# Anisotropic mobility from dislocations that share one Burgers vector

## Which kicks the strain field can give

When all edge dislocations in a crystal are parallel and share one Burgers vector $\mathbf b$, carriers moving in the plane perpendicular to the lines drift more easily along $\mathbf b$ than across it. The origin is visible in Fig. 1a. Follow any vertical line through the map: the blue above the slip plane is matched by equal red below it, so the potential $V$ summed along that line vanishes. A wave whose phase varies only along $\mathbf b$ sees nothing but these sums. In the Born approximation, where the scattering rate follows from the Fourier components of $V$, a dislocation therefore cannot deliver a momentum kick directed exactly along $\mathbf b$. The zeros in Fig. 1b are these missing kicks. The dashed curve, for instance, reaches zero at $\phi=60^\circ$. A carrier starting there and turning by $+60^\circ$ would end at $120^\circ$, with its sideways momentum unchanged and its momentum along $\mathbf b$ reversed. The zero of the dotted curve between $90^\circ$ and $180^\circ$ forbids the return trip. The maxima mark the opposite case, kicks purely across $\mathbf b$, which occur at twice the rate found for random Burgers azimuths.

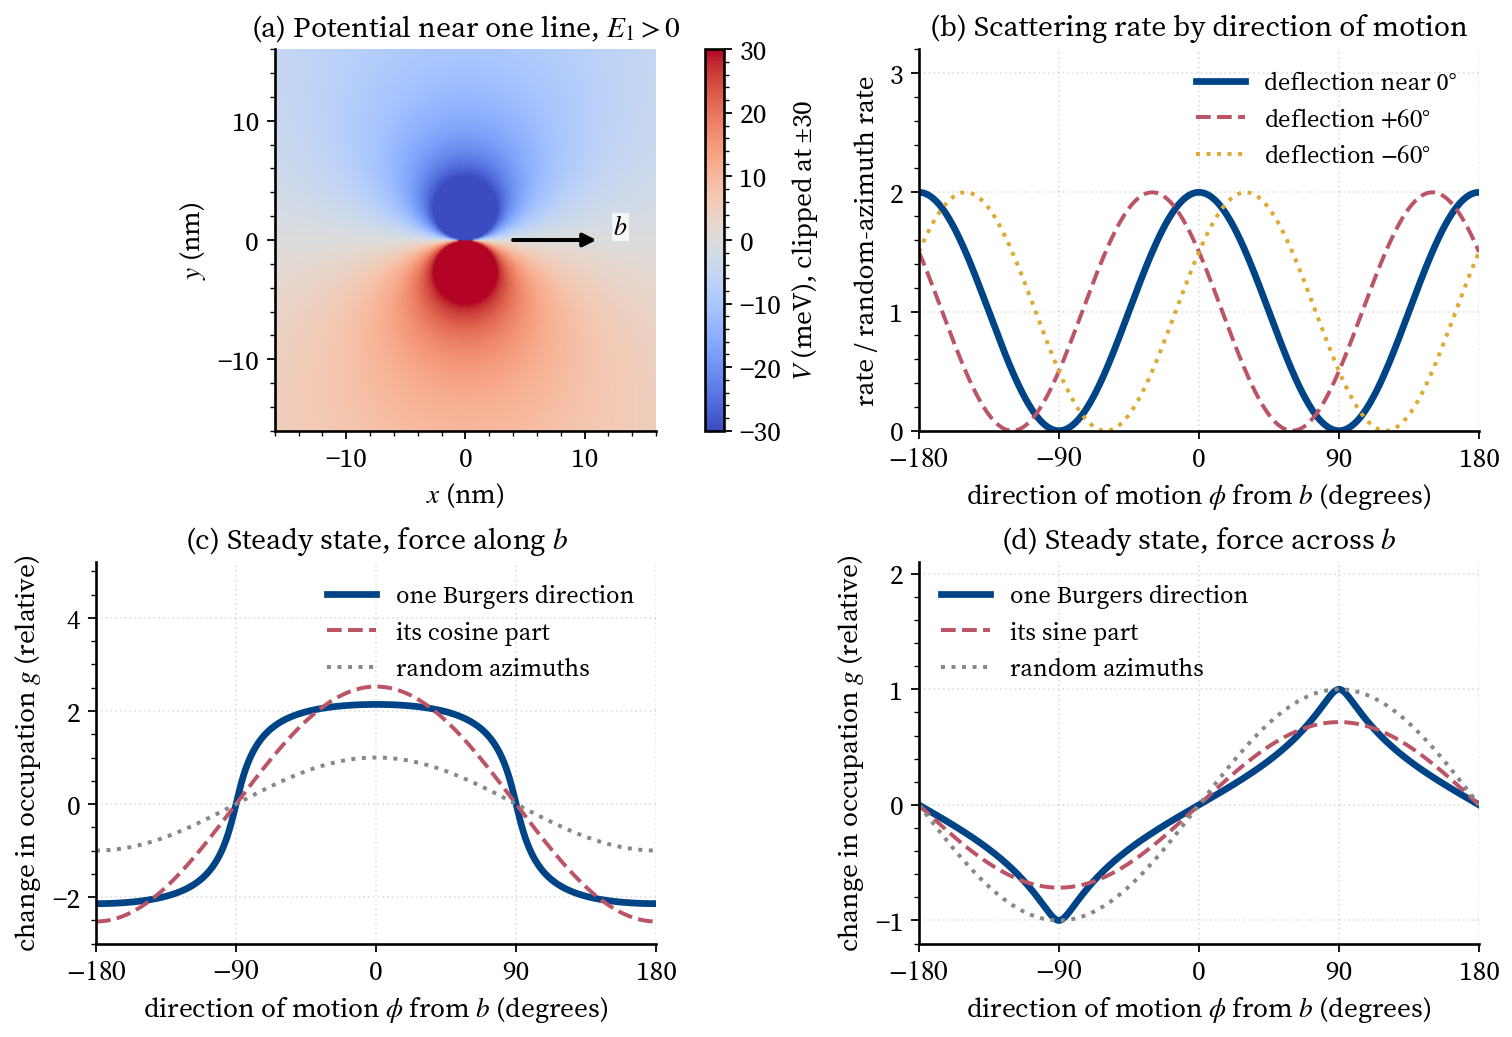

**Figure 1. From the strain potential to the steady state.** Calculated for neutral, parallel edge dislocations in an elastically isotropic crystal with one spherical parabolic band; strain is the only source of scattering. **(a)** Carrier potential energy $V$ around one line, for a band edge that shifts by $E_1=5$ eV per unit dilatation, a Burgers length of 0.4 nm and a Poisson ratio of 1/3. The arrow gives the direction of $\mathbf b$, not its length. Reversing the sign of $E_1$ exchanges the colours but leaves (b)–(d) unchanged. **(b)** Scattering rate for three deflection angles, each divided by the rate for the same deflection when the Burgers azimuths are random. The angle $\phi$ is the direction of motion before the collision. **(c, d)** Steady-state change in occupation $g$ at fixed energy, for a force along and across $\mathbf b$. The unit is the peak value for random azimuths. Dashed curves show the part of $g$ that carries current along the force; their amplitude is the mobility relative to random azimuths. Vertical scales differ between (c) and (d).

## How the occupation responds

With random azimuths, a force produces a pure cosine or sine in the occupation, and collisions shrink it without changing its shape. A shared Burgers direction removes this simplicity: collisions acting on $\cos\phi$ also generate $\cos3\phi$, which in turn generates higher harmonics. The solid curve in Fig. 1c shows what this chain of harmonics adds up to. Near $\phi=0$, small deflections are frequent and level out the occupation, giving a broad plateau. Near $\pm90^\circ$, where carriers must pass if they are to turn from forward to backward motion in small steps, such deflections are suppressed, and the occupation changes steeply. Large deflections can jump across this region, but they too are weakened when the kick points mainly along $\mathbf b$. Forward-moving carriers consequently accumulate until the remaining routes balance the force.

The plateau also explains why the dashed crest in Fig. 1c can stand higher than the solid curve from which it is extracted. A square wave of height $h$ contains a cosine of amplitude $4h/\pi$. Taking $h$ from the solid curve at $\phi=0$ gives an upper limit of about 2.7 for the mobility factor, and the rounded shoulders bring the actual value slightly below it.

For a force across $\mathbf b$ (Fig. 1d), the solid curve is pointed instead of flat, yet at $\pm90^\circ$ it touches the dotted curve for random azimuths. This contact is exact. At $\phi=90^\circ$ in Fig. 1b, the dashed and dotted curves meet at $0.5=1-\cos60^\circ$. For a general deflection $\theta$, the plotted ratio at this direction is $1-\cos\theta$, while the random-azimuth rate itself varies as $1/(1-\cos\theta)$. Their product does not depend on $\theta$: a carrier moving straight across $\mathbf b$ is scattered into all directions with equal probability. Its total collision rate equals the momentum-loss rate for random azimuths, so the peak occupation is the same in both cases.

The mobility nevertheless falls, because carriers moving in other directions contribute less. Compare the solid curve with a triangular wave of the same height, whose sine part is $8/\pi^2\approx0.81$. From $0^\circ$ to about $80^\circ$ the solid curve sags below the triangle's straight side, by 0.10 near $36^\circ$ and still by 0.07 near $72^\circ$. Its rounded tip rises above the triangle only within several degrees of the peak, and by less than 0.02. The sag far outweighs this small gain, so the mobility factor is smaller than 0.81, as the dashed crest confirms. Dividing the crest in Fig. 1c by that in Fig. 1d gives a mobility ratio of about 3.5. Within this model the ratio is independent of temperature, since a change in carrier energy rescales all the collision rates together and leaves the shapes in Fig. 1c and 1d intact.